# Translation of spherical multipole moments, and the octopole of four bond dipoles

## 1. Premises and conventions

I want the multipole moments of a charge distribution about a new origin, expressed through its moments about the old one. I work from four premises.

**P1. The charge.** The density $\rho(\mathbf r)$ is real, static and confined to a bounded region. It consists of an integrable part and a finite number of point charges and point dipoles. A dipole vector points from negative to positive charge, and a point dipole $\boldsymbol\mu$ at $\mathbf b$ contributes $\boldsymbol\mu\cdot\nabla f(\mathbf b)$ to $\int\rho f\,d^3r$ for a smooth function $f$.

**P2. The shift.** The new origin $O'$ lies at the position $\mathbf a$ measured from the old origin $O$. The axes stay parallel and the charges stay in place, so the point $\mathbf r$ has the new coordinates $\mathbf r-\mathbf a$.

**P3. The harmonics.** With $u=\cos\theta$, I define the associated Legendre functions for $-l\le m\le l$ by the Rodrigues formula with the Condon–Shortley phase,

$$P_l^m(u)=\frac{(-1)^m}{2^l\,l!}\,(1-u^2)^{m/2}\,\frac{d^{\,l+m}}{du^{\,l+m}}(u^2-1)^l. \tag{1}$$

The Racah-normalised spherical harmonics and the regular solid harmonics are

$$C_{lm}=\sqrt{\frac{(l-m)!}{(l+m)!}}\;P_l^m(\cos\theta)\,e^{im\phi},\qquad R_{lm}(\mathbf r)=r^l\,C_{lm}(\theta,\phi), \tag{2}$$

so that $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$. Values on the polar axis are fixed by continuity. For a unit vector $\mathbf e$ I write $C_{lm}(\mathbf e)=R_{lm}(\mathbf e)$.

**P4. The moments.** I define the moments about $O$ and $O'$ without complex conjugation of the harmonic:

$$Q_{lm}=\int\rho(\mathbf r)\,R_{lm}(\mathbf r)\,d^3r,\qquad Q'_{LM}=\int\rho(\mathbf r)\,R_{LM}(\mathbf r-\mathbf a)\,d^3r. \tag{3}$$

To connect these moments with the electrostatic potential I use the Legendre expansion of the Coulomb kernel and the addition theorem for spherical harmonics, $P_l(\mathbf e\cdot\mathbf e')=\sum_m C_{lm}^*(\mathbf e)\,C_{lm}(\mathbf e')$. In SI units, and at points outside a sphere about $O$ that encloses all the charge, they give

$$V(\mathbf r)=\frac{1}{4\pi\varepsilon_0}\sum_{l=0}^{\infty}\sum_{m=-l}^{l}\frac{Q_{lm}^*\,R_{lm}(\mathbf r)}{r^{2l+1}}. \tag{4}$$

By (3), my task reduces to expanding $R_{LM}(\mathbf r-\mathbf a)$ in the functions $R_{lm}(\mathbf r)$. I do this by packing all harmonics of one rank into a power of a function that is linear in $\mathbf r$.

## 2. A generating function for the solid harmonics

I put $\xi=x+iy$ and $\eta=x-iy$, and for a complex parameter $t\neq0$ I define

$$w(\mathbf r;t)=z-\frac{t}{2}\,\xi+\frac{1}{2t}\,\eta. \tag{5}$$

With the abbreviation $N_{lm}=\sqrt{(l+m)!\,(l-m)!}$, my claim is

$$\frac{w(\mathbf r;t)^l}{l!}=\sum_{m=-l}^{l}\frac{R_{lm}(\mathbf r)}{N_{lm}}\;t^m. \tag{6}$$

Both sides scale as $r^l$, so it suffices to prove this on the unit sphere. There $z=u$, $\xi=\sin\theta\,e^{i\phi}$ and $\eta=\sin\theta\,e^{-i\phi}$. Away from the poles I introduce the nonzero quantity

$$h=-t\sin\theta\,e^{i\phi}.$$

The second term of (5) is then $h/2$, and the third is $-\sin^2\theta/(2h)=(u^2-1)/(2h)$. Over a common denominator the three terms combine into

$$w=\frac{2uh+h^2+u^2-1}{2h}=\frac{(u+h)^2-1}{2h}.$$

The numerator of $w^l$ is therefore the polynomial $(u^2-1)^l$ evaluated at the displaced argument $u+h$. This polynomial has degree $2l$, so its Taylor series in $h$ ends at $h^{2l}$:

$$\frac{w^l}{l!}=\frac{1}{2^l\,l!}\sum_{k=0}^{2l}\frac{h^{\,k-l}}{k!}\,\frac{d^k}{du^k}(u^2-1)^l.$$

I set $k=l+m$, so that $m$ runs from $-l$ to $l$, and insert $h^m=(-1)^m(1-u^2)^{m/2}e^{im\phi}\,t^m$. The factors that appear are those of the Rodrigues formula (1), and I obtain

$$\frac{w^l}{l!}=\sum_{m=-l}^{l}\frac{P_l^m(u)\,e^{im\phi}}{(l+m)!}\;t^m.$$

By (2), $P_l^m e^{im\phi}/(l+m)!=C_{lm}/N_{lm}$. This proves (6) away from the poles, and continuity extends it to them.

Two properties follow from (6). First, its left side is a homogeneous polynomial of degree $l$ in $x,y,z$, and so is each coefficient of $t^m$. Hence $R_{lm}(\lambda\mathbf r)=\lambda^lR_{lm}(\mathbf r)$ for real $\lambda$ of either sign.

Second, for $|t|=1$ the definition (5) gives $w(\mathbf r;t)^*=w(\mathbf r;-t)$. I conjugate (6), use $t^*=1/t$ and compare powers of $t$. Since $\rho$ is real, the resulting relation passes to the moments:

$$R_{l,-m}=(-1)^mR_{lm}^*,\qquad Q_{l,-m}=(-1)^mQ_{lm}^*. \tag{7}$$

Multiplying out the powers of $w$ gives the harmonics that I need below, and (7) supplies those with negative $m$:

$$\begin{aligned}
&R_{00}=1,\qquad R_{10}=z,\qquad R_{11}=-\tfrac{1}{\sqrt2}\,\xi,\\
&R_{20}=z^2-\tfrac12\,\xi\eta,\qquad R_{21}=-\sqrt{\tfrac32}\,z\xi,\qquad R_{22}=\sqrt{\tfrac38}\,\xi^2,\\
&R_{30}=z^3-\tfrac32\,z\,\xi\eta,\qquad R_{31}=-\tfrac{\sqrt3}{4}\,(4z^2-\xi\eta)\,\xi,\\
&R_{32}=\sqrt{\tfrac{15}{8}}\,z\xi^2,\qquad R_{33}=-\tfrac{\sqrt5}{4}\,\xi^3,\\
&R_{42}=\sqrt{\tfrac{5}{32}}\,(6z^2-\xi\eta)\,\xi^2.
\end{aligned} \tag{8}$$

## 3. The addition theorem for regular solid harmonics

The function $w$ is linear in its vector argument, so $w(\mathbf r+\mathbf v;t)=w(\mathbf r;t)+w(\mathbf v;t)$ for any two vectors. The binomial theorem, divided by $L!$, then reads

$$\frac{w(\mathbf r+\mathbf v;t)^L}{L!}=\sum_{l=0}^{L}\frac{w(\mathbf r;t)^l}{l!}\;\frac{w(\mathbf v;t)^{L-l}}{(L-l)!}. \tag{9}$$

I replace each of the three powers by its expansion (6):

$$\sum_{M}\frac{R_{LM}(\mathbf r+\mathbf v)}{N_{LM}}\,t^M=\sum_{l=0}^{L}\sum_{m,m'}\frac{R_{lm}(\mathbf r)\,R_{L-l,m'}(\mathbf v)}{N_{lm}\,N_{L-l,m'}}\;t^{m+m'}.$$

Both sides are finite sums of integer powers of $t$ that agree for all $t\ne0$, so their coefficients agree. The coefficient of $t^M$ on the right collects the terms with $m'=M-m$. After multiplying by $N_{LM}$ I have

$$R_{LM}(\mathbf r+\mathbf v)=\sum_{l=0}^{L}\sum_m B^{LM}_{lm}\,R_{lm}(\mathbf r)\,R_{L-l,M-m}(\mathbf v), \tag{10}$$

with the positive coefficient $B^{LM}_{lm}=N_{LM}/(N_{lm}N_{L-l,M-m})$. To simplify it I square it and sort the six factorials into two groups:

$$\begin{aligned}
\left(B^{LM}_{lm}\right)^2&=\frac{(L+M)!}{(l+m)!\,(L+M-l-m)!}\cdot\frac{(L-M)!}{(l-m)!\,(L-M-l+m)!}\\
&=\binom{L+M}{l+m}\binom{L-M}{l-m}.
\end{aligned} \tag{11}$$

The range of $m$ is set by the existence of the two harmonics in (10), which requires $|m|\le l$ and $|M-m|\le L-l$. These conditions are equivalent to $0\le l+m\le L+M$ and $0\le l-m\le L-M$. The sum thus runs over the values of $m$ for which each lower entry in (11) lies between zero and the upper entry.

## 4. The translation formula

I put $\mathbf v=-\mathbf a$ in (10), multiply by $\rho(\mathbf r)$ and integrate. The sum is finite, and by P1 each integral exists, so I may integrate term by term. The factor $R_{L-l,M-m}(-\mathbf a)$ does not depend on $\mathbf r$ and leaves the integral, and what remains is $Q_{lm}$ by (3). The result is

$$\boxed{\,Q'_{LM}=\sum_{l=0}^{L}\;\sum_{m=m_-}^{m_+}\left[\binom{L+M}{l+m}\binom{L-M}{l-m}\right]^{1/2}Q_{lm}\,R_{L-l,M-m}(-\mathbf a)\,} \tag{12}$$

with the limits

$$m_-=\max(-l,\;M-L+l),\qquad m_+=\min(l,\;M+L-l).$$

By homogeneity I may also write $R_{L-l,M-m}(-\mathbf a)=(-1)^{L-l}R_{L-l,M-m}(\mathbf a)$. A moment of rank $L$ about the new origin is thus fixed by the old moments of ranks $l\le L$.

The range of validity of (12) is that of P1 to P4: a bounded distribution, parallel axes, and the phases and normalisation of (1) to (3). I derived it from a polynomial identity without dropping a term, so it holds for a shift of any length. The condition on the field point belongs to the series (4). When I write that series about $O'$, the field point must lie outside a sphere about $O'$ that encloses the charge.

For the octopole I will need the case $L=3$, $M=2$. Here $l-m$ is $0$ or $1$, and the six allowed pairs $(l,m)$ give

$$\begin{aligned}
Q'_{32}={}&Q_{32}+\sqrt5\,Q_{22}R_{10}(-\mathbf a)+\sqrt{10}\,Q_{21}R_{11}(-\mathbf a)\\
&+\sqrt{10}\,Q_{11}R_{21}(-\mathbf a)+\sqrt5\,Q_{10}R_{22}(-\mathbf a)+Q_{00}R_{32}(-\mathbf a).
\end{aligned} \tag{13}$$

## 5. Consequences

**Shift along the polar axis.** For $\mathbf a=a\hat{\mathbf z}$ I have $w(-\mathbf a;t)=-a$, which contains no $t$. Equation (6) then gives $R_{km}(-\mathbf a)=(-a)^k\delta_{m0}$, so the sum over $m$ in (12) reduces to the term $m=M$:

$$Q'_{LM}=\sum_{l=|M|}^{L}\left[\binom{L+M}{l+M}\binom{L-M}{l-M}\right]^{1/2}(-a)^{L-l}\,Q_{lM}. \tag{14}$$

In particular $Q'_{10}=Q_{10}-aQ_{00}$ and $Q'_{20}=Q_{20}-2aQ_{10}+a^2Q_{00}$. Replacing $z$ by $z-a$ in the polynomials (8) gives the same two relations, which confirms the sign of the shift.

**Independence of the origin.** I collect the moments of rank $l$ into $G_l(t)=\sum_mQ_{lm}t^m/N_{lm}$, which by (6) equals $\int\rho\,w^l\,d^3r/l!$. Integrating (9) against $\rho$ puts the translation formula in the form

$$G'_L(t)=\sum_{l=0}^{L}G_l(t)\,\frac{[-w(\mathbf a;t)]^{L-l}}{(L-l)!}. \tag{15}$$

If all moments of rank below $L$ vanish, the term $l=L$ is the one that survives, and $Q'_{LM}=Q_{LM}$ for every shift.

Conversely, suppose that all moments of rank $L$ are unchanged by every shift. For $\mathbf a=a\hat{\mathbf z}$ the difference $G'_L-G_L$ is a polynomial in $a$ that vanishes identically. Its coefficients are nonzero multiples of $G_0,\dots,G_{L-1}$, so these vanish too. The set of moments of rank $L$ is therefore independent of the origin if and only if all moments of lower rank are zero.

**Successive shifts.** I apply (15) first with $\mathbf a_1$ and then with $\mathbf a_2$, and write $w_j=w(\mathbf a_j;t)$. The coefficient of $G_l$ in the twice-shifted $G_L$ is

$$\sum_{k=l}^{L}\frac{(-w_1)^{k-l}}{(k-l)!}\,\frac{(-w_2)^{L-k}}{(L-k)!}=\frac{(-w_1-w_2)^{L-l}}{(L-l)!},$$

again by the binomial theorem. Since $w$ is linear, this is the coefficient for the single shift $\mathbf a_1+\mathbf a_2$. Taking $\mathbf a_2=-\mathbf a_1$ shows that the inverse of (12) is the same formula with the shift reversed.

## 6. Moving a bond's moments to the centre of a molecule

I now let the old origin be a site on a bond and the new origin be the centre of a molecule. If the site lies at $b\mathbf e$ from the centre, with $\mathbf e$ the unit vector along the bond, then the centre lies at $\mathbf a=-b\mathbf e$ from the site. The harmonics in (12) are therefore evaluated at $-\mathbf a=+b\mathbf e$.

I take the charge of the bond to lie on its axis, at signed distances $s$ from the site. By homogeneity $R_{lm}(s\mathbf e)=s^lC_{lm}(\mathbf e)$, so the moments about the site are

$$Q_{lm}=p_l\,C_{lm}(\mathbf e),\qquad p_l=\int\rho\,s^l\,d^3r.$$

Both harmonics in each term of (12) now refer to the same direction, and I can carry out the sum over $m$. For this I put $\mathbf r=\lambda\mathbf e$ and $\mathbf v=\mathbf e$ in (10). The left side becomes $(1+\lambda)^LC_{LM}(\mathbf e)$, and comparison of the coefficients of $\lambda^l$ gives

$$\sum_mB^{LM}_{lm}\,C_{lm}(\mathbf e)\,C_{L-l,M-m}(\mathbf e)=\binom Ll\,C_{LM}(\mathbf e). \tag{16}$$

With this identity, (12) gives the moments of the bond about the centre as

$$Q'_{LM}=C_{LM}(\mathbf e)\sum_{l=0}^{L}\binom Ll\,p_l\,b^{L-l}. \tag{17}$$

For a point dipole $\mu\mathbf e$ at the site, P1 gives $p_l=\mu\,(ds^l/ds)_{s=0}$. This equals $\mu$ for $l=1$ and is zero for every other $l$. The total charge $Q'_{00}$ is then zero, and for $L\ge1$

$$Q'_{LM}=L\,\mu\,b^{L-1}\,C_{LM}(\mathbf e). \tag{18}$$

A dipole displaced from the centre thus contributes to every rank $L\ge1$ about that centre.

## 7. Four bond dipoles on a tetrahedron

My model is a tetrahedral process-gas molecule $\mathrm{XH_4}$, of the $\mathrm{CH_4}$ or $\mathrm{SiH_4}$ kind, with an assumed geometry and an assumed charge distribution. The atom X sits at the centre, and four bonds of length $d$ point along

$$\mathbf e_1=\frac{(1,1,1)}{\sqrt3},\quad \mathbf e_2=\frac{(1,-1,-1)}{\sqrt3},\quad \mathbf e_3=\frac{(-1,1,-1)}{\sqrt3},\quad \mathbf e_4=\frac{(-1,-1,1)}{\sqrt3}.$$

Each bond carries a point dipole $\mu\mathbf e_k$ at $b\mathbf e_k$, so positive $\mu$ means that the positive end points outward. Moments about a common origin add, because (3) is linear in $\rho$. Writing $\mathcal Q_{LM}$ for the moments of the whole model about X, I find from (18)

$$\mathcal Q_{LM}=L\,\mu\,b^{L-1}S_{LM},\qquad S_{LM}=\sum_{k=1}^{4}C_{LM}(\mathbf e_k). \tag{19}$$

**The directional sums.** In each $\mathbf e_k$ the product of the three signs is $+1$, and each single sign sums to zero over $k$. The sign of a monomial $x^\alpha y^\beta z^\gamma$ is therefore $+1$ in all four directions if the three exponents have the same parity. Otherwise it reduces to the sign of one coordinate, and the sum vanishes. I apply this rule to (8), rank by rank.

- At rank 1 the monomials $x$, $y$ and $z$ each sum to zero, so $S_{1M}=0$.
- At rank 2 the mixed products sum to zero, while $x^2$, $y^2$ and $z^2$ each sum to $4/3$. The squares enter through $z^2-(x^2+y^2)/2$ and $x^2-y^2$, where they cancel, so $S_{2M}=0$.
- At rank 3 the one surviving monomial is $xyz$, whose sum is $4/(3\sqrt3)$. It is absent from $R_{30}$, $R_{3,\pm1}$ and $R_{3,\pm3}$, and it enters $R_{3,\pm2}$ with the coefficient $\pm i\sqrt{15/2}$. Hence $S_{3,\pm2}=\pm\tfrac23\,i\sqrt{10}$, and the other five sums vanish.

**The octopole.** The model has no charge, dipole or quadrupole, and (19) gives its nonzero octopole components as

$$\mathcal Q_{3,\pm2}=\pm\,2i\sqrt{10}\;\mu b^2. \tag{20}$$

By section 5 these values are the same about every origin.

I can check (20) without the identity (16) by inserting the first bond directly into (13). Its site moments are $Q_{10}=\mu/\sqrt3$ and $Q_{11}=-\mu(1+i)/\sqrt6$. From (8), $R_{22}(b\mathbf e_1)=ib^2/\sqrt6$ and $R_{21}(b\mathbf e_1)=-(1+i)\,b^2/\sqrt6$. The two dipole terms of (13) are then

$$\sqrt5\,Q_{10}R_{22}=\frac{i\sqrt{10}}{6}\,\mu b^2,\qquad \sqrt{10}\,Q_{11}R_{21}=\frac{i\sqrt{10}}{3}\,\mu b^2.$$

Their sum is $\tfrac12 i\sqrt{10}\,\mu b^2$. Both terms are proportional to $z\xi^2$ evaluated at $\mathbf e_k$, which takes the same value for all four bonds, so the total reproduces (20).

I define the Cartesian octopole component by $\Omega_{xyz}=\tfrac52\int\rho\,xyz\,d^3r$. Since $\operatorname{Im}R_{32}=\sqrt{15/2}\;xyz$, it follows that

$$\Omega_{xyz}=\sqrt{\tfrac56}\;\operatorname{Im}\mathcal Q_{32}=\frac{10}{\sqrt3}\,\mu b^2. \tag{21}$$

**A bond of finite extent.** To see what the higher site moments contribute, I replace each point dipole by a charge $-q$ at X and a charge $+q$ at H, with $qd=\mu$. About the bond midpoint, $b=d/2$, the axial moments are $p_0=p_2=0$, $p_1=\mu$ and $p_3=\mu d^2/4$. The sum in (17) for $L=3$ becomes

$$3\mu\left(\frac d2\right)^2+\frac{\mu d^2}{4}=\mu d^2=qd^3,$$

which is the third moment of the two charges computed directly about X. The translated dipole supplies three quarters of it and the bond's own octopole supplies the rest. The two-charge model therefore has $4/3$ of the octopole of the model with point dipoles at the midpoints, although the bond dipoles are equal.

**The next rank under a shift.** I return to the point dipoles and move the origin from X to $a\hat{\mathbf z}$. About X the moment $\mathcal Q_{42}$ vanishes, because the factor $6z^2-\xi\eta$ in (8) is the same for all four directions and $\xi^2$ sums to zero. With $\mathcal Q_{22}=0$ as well, (14) leaves

$$\mathcal Q'_{42}=-\left[\binom65\binom21\right]^{1/2}a\,\mathcal Q_{32}=-4i\sqrt{30}\;a\,\mu b^2. \tag{22}$$

The rank-4 moments thus depend on the origin, as section 5 requires when the octopole is nonzero.

**The potential.** Inserting (20) in (4) and adding the terms $m=\pm2$ gives the octopole potential

$$V_3(\mathbf r)=\frac{20\sqrt3\;\mu b^2}{4\pi\varepsilon_0}\,\frac{xyz}{r^7}. \tag{23}$$

For a point $r\mathbf e_1$ on a bond axis, with $r>b$, I can write down every rank. I insert (19) in (4) and use the addition theorem for spherical harmonics with $\mathbf e_1\cdot\mathbf e_k=-1/3$ for $k\neq1$:

$$V=\sum_{L=1}^{\infty}V_L,\qquad V_L=\frac{\mu}{4\pi\varepsilon_0}\,\frac{L\,b^{L-1}}{r^{L+1}}\left[1+3P_L\!\left(-\tfrac13\right)\right].$$

The bracket vanishes for $L=1$ and $L=2$. With $P_3(-1/3)=11/27$ and $P_4(-1/3)=1/81$, the next two terms are

$$V_3=\frac{20}{3}\,\frac{\mu b^2}{4\pi\varepsilon_0r^4},\qquad V_4=\frac{112}{27}\,\frac{\mu b^3}{4\pi\varepsilon_0r^5}, \tag{24}$$

and the first agrees with (23) at $x=y=z=r/\sqrt3$.

For an independent check I add the four dipole potentials $\mu\,\mathbf e_k\cdot(\mathbf r-b\mathbf e_k)/(4\pi\varepsilon_0|\mathbf r-b\mathbf e_k|^3)$ at the same point:

$$V=\frac{\mu}{4\pi\varepsilon_0}\left[\frac{1}{(r-b)^2}-\frac{r+3b}{\left(r^2+\tfrac23rb+b^2\right)^{3/2}}\right]. \tag{25}$$

The expansion of (25) in powers of $b/r$ begins with the two terms (24).

## 8. Numerical illustration

I assume a bond length $d$ of 1.1 Å and a bond dipole $\mu$ of 0.4 D (debye), directed outward. I also assume that each dipole sits at the midpoint of its bond, so that $b$ is 0.550 Å. All the values below belong to this model.

The scale of the octopole, $\mu b^2$, is 0.121 D Å². In (13), each bond contributes 0.0638 D Å² to $\operatorname{Im}\mathcal Q_{32}$ through $Q_{10}$ and 0.128 D Å² through $Q_{11}$. The four bonds together give the following values.

| Quantity | In D Å² | In atomic units, $ea_0^3$ |
|---|---|---|
| $\operatorname{Im}\mathcal Q_{32}$, from (20) | 0.765 | 1.08 |
| $\Omega_{xyz}$, from (21) | 0.699 | 0.981 |
| $\Omega_{xyz}$ with two-charge bonds | 0.931 | 1.31 |

The last row corresponds to a charge $q=\mu/d$ of 0.0757 elementary charges on each H.

For the point dipoles, moving the origin by 0.5 Å along $+z$ leaves the octopole unchanged. By (22), the same shift takes $\operatorname{Im}\mathcal Q_{42}$ from zero to −1.33 D Å³.

On a bond axis, at a distance of 5 Å from X, the octopole term in (24) is 3.869 mV and the rank-4 term is 0.265 mV. Their sum is 4.134 mV, against 4.142 mV from the direct expression (25). At this point the octopole obtained by translating the four bond dipoles accounts for 93.4 % of the model's potential, and the ranks above 4 together account for 0.20 %.

Compared with the direct potential (25), the octopole term $V_3$ and the sum $V_3+V_4$ from (24) both fall short on a bond axis, as the plot of their shares against $r$ shows for $b$ fixed at 0.550 Å; the shares do not depend on $\mu$. At one bond length from X they are only 61 % and 80 %. Farther out the octopole alone approaches the full value slowly, because $V_4/V_3$ falls only as $b/r$, while the sum of the two ranks closes the gap much faster.

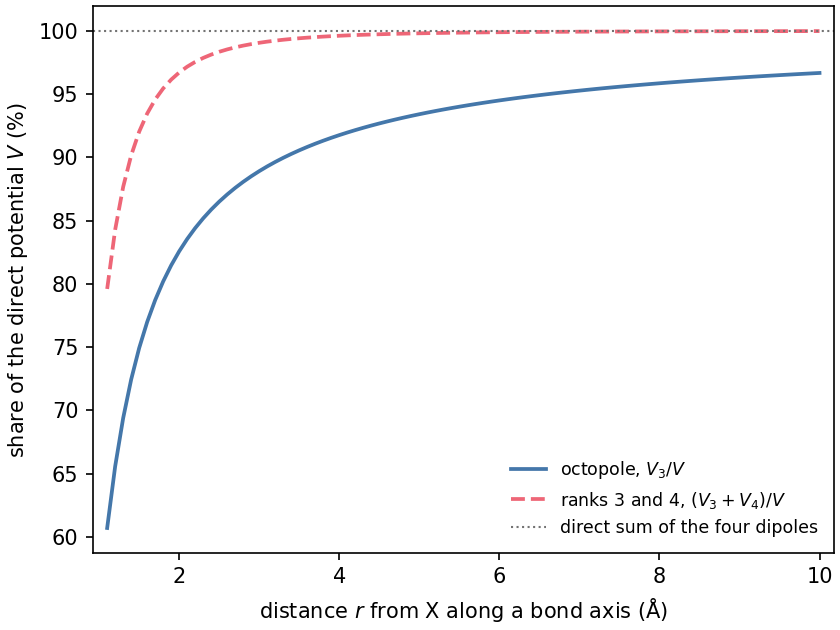

